The drift of an ion over a row of barriers is often summarized by two limits: a velocity proportional to the field when the field is weak, and an exponential when it is strong. The second is widely expected to improve as the field grows, because hops against the field die out. We tested this for a singly charged ion in a tilted cosine potential (well spacing $a=0.3$ nm, zero-field barrier $W=0.8$ eV, temperature $T=300$ K). The reference is the velocity of continuous, strongly damped motion, obtained by numerical integration without assuming hops. Figure 1 shows each approximate law divided by this reference.

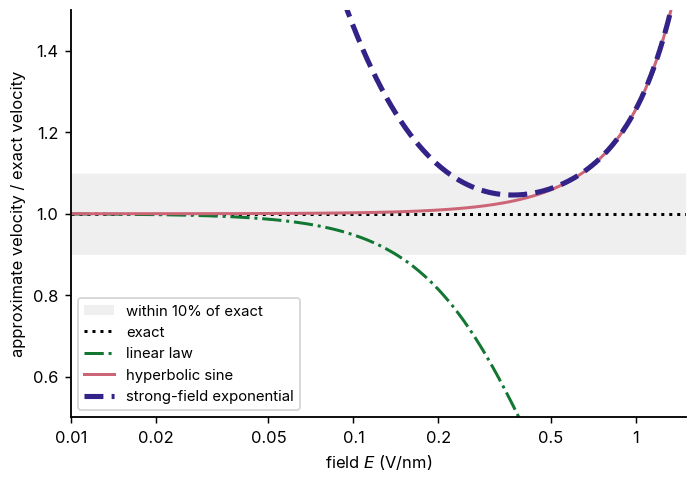

**Figure 1.** Accuracy of three drift laws for one ion in a tilted cosine potential, as a function of the field $E$ acting on the ion (logarithmic axis). Each curve is an approximate velocity divided by the exact velocity of the overdamped model, so values above the dotted line are overestimates. With $u=qEa/kT$, where $q$ is the ionic charge and $k$ is Boltzmann's constant, the laws are proportional to $u$ (linear, green dash-dotted), $2\sinh(u/2)$ (hyperbolic sine, salmon solid) and $e^{u/2}$ (strong-field exponential, dark blue dashed). All three share one prefactor, fixed by the exact zero-field mobility; the figure therefore tests the field dependence and not the absolute rate. Grey band: within 10% of exact.

The strong-field exponential has a best field, and beyond it the law gets worse. Followed from the left, the dashed curve falls into the grey band, turns without touching the dotted line, and leaves through the same upper edge by which it entered. The two crossings of that edge lie only a factor of about three apart in field. Towards the right the dashed and solid curves merge, which confirms that backward hops have become negligible. Yet the merged curve climbs away from the exact result: the two laws agree with each other ever more closely while both fail. What they share is the assumption that the field lowers the forward barrier by $qEa/2$, the work done over half a hop. In the cosine potential the field also pushes the well minimum and the barrier top towards each other. The ion then travels less than half a hop to reach the top, the field does less work on it, and the barrier stays higher than assumed by about $(qEa)^2/(2\pi^2W)$. At 1 V/nm this is 0.0057 eV, under 1% of $W$ but 0.22 $kT$, and it enters the rate through an exponential. The shape of the solid curve supports this reading. A barrier error quadratic in the field makes the logarithm of the ratio quadratic too, so halving the field should quarter it. From the ratio of about 1.26 at 1 V/nm one predicts $\exp[(\ln 1.26)/4]\approx1.06$ at 0.5 V/nm, which can be checked on the curve. The field also flattens the well and the barrier top, which slows the hopping with the same leading dependence on field. The curve alone cannot separate the two effects, but the high-barrier rate formula assigns less than 1% of the velocity at 1 V/nm to the flattening. Hopping itself has not broken down: even at the right-hand edge of the figure the forward barrier exceeds 20 $kT$.

The turning point of the dashed curve marks the handover between two errors. Neglecting backward hops overestimates the velocity by a fraction of about $e^{-u}$, which shrinks with field; the barrier error contributes about $u^2kT/(2\pi^2W)$, which grows. Their sum is smallest where $e^{-u}=u\,kT/(\pi^2W)$. With $W/kT=30.9$ this gives $u\approx4.3$, or $E\approx0.37$ V/nm, in line with the lowest point of the dashed curve. At this field the barrier error is $u/2$ times the backward-hop error, so roughly two thirds of the remaining height above the dotted line already comes from the barrier. The merged branch also affects what a fit would return. Between 0.5 and 1 V/nm, $u/2$ rises by 2.90, which is the increase in $\ln v$ that the exponential law predicts for the velocity $v$. The ratio climbs from 1.06 to 1.26 over the same interval, so the exact $\ln v$ rises by only $2.90-\ln(1.26/1.06)\approx2.73$. Reading the hop length from this slope would give $0.3\times2.73/2.90\approx0.28$ nm: a velocity error of about a quarter at the upper field becomes an error of only 6% in the fitted length. A plausible hop length is thus weak evidence that the law predicts velocities well. For velocities in this model, the hyperbolic sine is the safer choice throughout. It is the only one of the three laws inside the band between the field where the green curve drops out and the field where the dashed curve comes in, and it leaves the band no earlier than the exponential does.